A ferroelectric film polarized downward is put in an upward field $E$. To reverse, it must first grow a small upward domain on an electrode, up to a critical size beyond which growth pays. How strongly does the volume $V^*$ of this critical nucleus depend on the field? No panel plots $V^*$ against $E$, but the barrier heights contain the answer, and two finite-difference curves are enough to extract it.

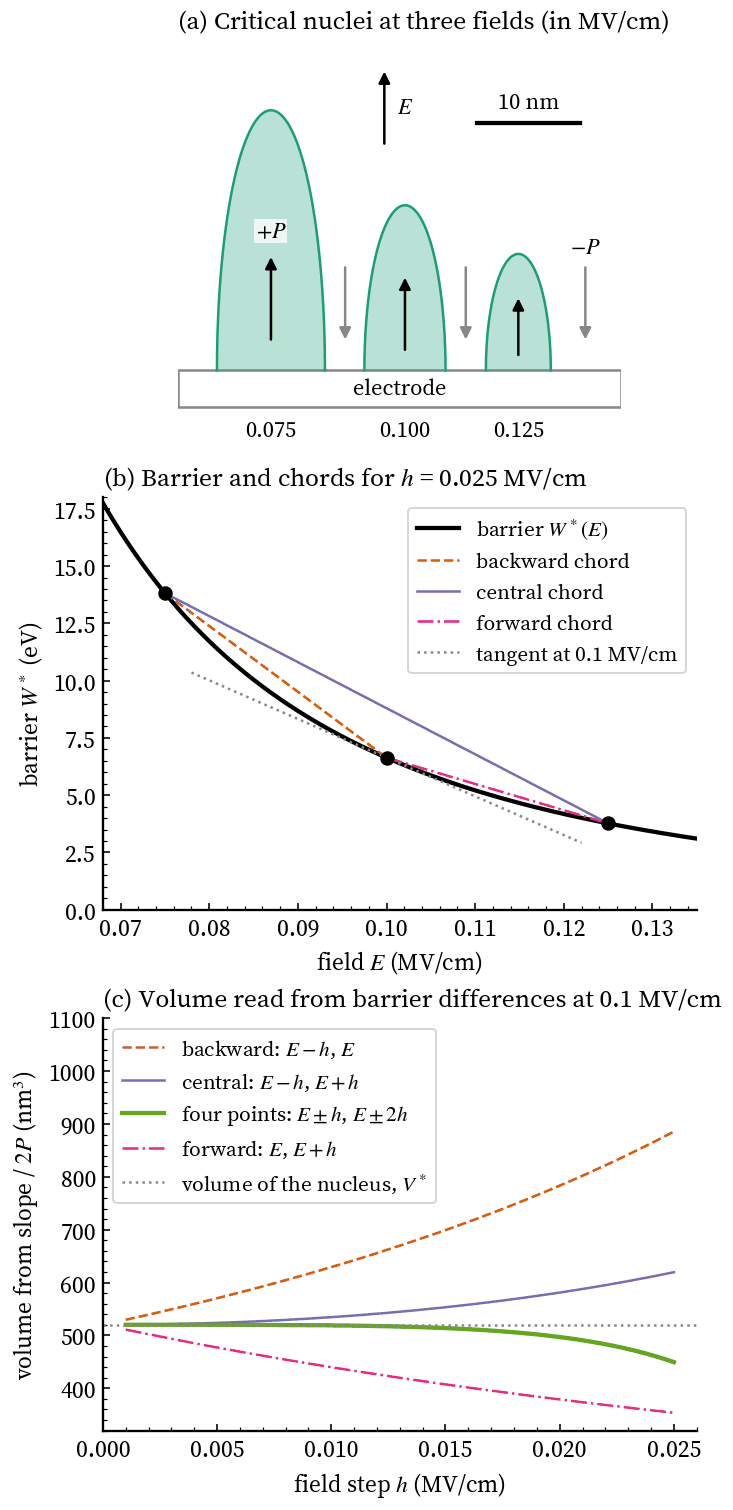

The nuclei come from a sharp-wall model with rough parameters for barium titanate. For the unstrained real material, its assumption of a fixed polarization and equal dielectric response in both domains is poor at these fields, so the result below describes the model.

**What a difference measures.** At the critical nucleus, the work is stationary against small changes of shape. When the field changes slightly, only the field energy $-2PEV$ responds, where $P$ is the polarization and $V$ the reversed volume. Hence the barrier $W^*$ has slope $-2PV^*$. A chord between two barriers therefore gives the *mean* critical volume over its field interval.

In panel (c), the orange curve averages over the interval of width $h$ below 0.1 MV/cm, and the magenta curve over the one above. The centres of these intervals lie $h$ apart, so the rate at which the nucleus shrinks is approximately

$$g(h)=\frac{V_\text{orange}-V_\text{magenta}}{h}.$$

**Reading.** Measure the vertical gap between the two curves at two steps. Each curve can be read to about ±5 nm³, so a gap is good to ±10 nm³ at worst.

| $h$ (MV/cm) | gap (nm³) | $g$ (nm³ per MV/cm) |
|---|---|---|
| 0.010 | 190 ± 10 | 19 000 ± 1000 |
| 0.020 | 405 ± 10 | 20 250 ± 500 |

The larger step halves the reading error, but its value is also higher. Is that rise real, given that the two ranges overlap? The right-hand ends of the curves settle it: at $h=0.025$ MV/cm the gap is 530 ± 10 nm³, so $g=21\,200\pm400$, clear of the range at 0.010. The rise is the method's own error: the barrier's curvature varies across the wider interval. Because $g$ treats the two sides symmetrically, this error starts as $h^2$. Doubling $h$ makes it four times as large, and a weighted difference removes the leading part:

$$\frac{4g(0.010)-g(0.020)}{3}=\frac{76\,000-20\,250}{3}\approx 18\,600.$$

The green curve applies the same weights to the central difference. Follow it from the left to see how long the cancellation holds before higher powers of $h$ pull it away from the dotted line.

The cancellation has a price. In the worst case the reading errors add to $(4\times1000+500)/3=1500$, more than for either step alone. A very small step would be no remedy: at $h=0.001$ MV/cm the gap is only about 20 nm³, and ±10 nm³ is half of it.

**The result.** Divide by the volume at the dotted line, about 520 nm³, and multiply by the field to get a pure number:

$$n=-\frac{d\ln V^*}{d\ln E}\approx\frac{18\,600\times0.1}{520}\approx3.6\pm0.3.$$

Near 0.1 MV/cm, a field 1% higher makes the critical nucleus about 3.6% smaller.

This number carries physics. If only wall energy and field energy competed, every length of the nucleus would scale as $1/E$, and $n$ would be exactly 3. The estimate lies above that, even with the full reading error. The excess comes from depolarization: bound charge on the nucleus creates a field that opposes reversal and, for a given shape, cancels a fixed amount of the applied field. A 1% increase in $E$ then raises the remaining drive by more than 1%. The shape adjusts as well, which softens the effect without removing it.

**A check with a ruler.** From the left nucleus to the right one in panel (a), the field grows by a factor of 5/3. Compare the base widths: they shrink by nearly the same factor, so the width, which enters the volume squared, supplies 2 of the 3.6. The height must supply the remaining $1.6\pm0.3$. If this power holds across the three fields, the left nucleus should be $(5/3)^{1.6}\approx2.3$ times as tall as the right one, with a range of 1.9 to 2.6. Measure both heights from the top of the electrode and take their ratio.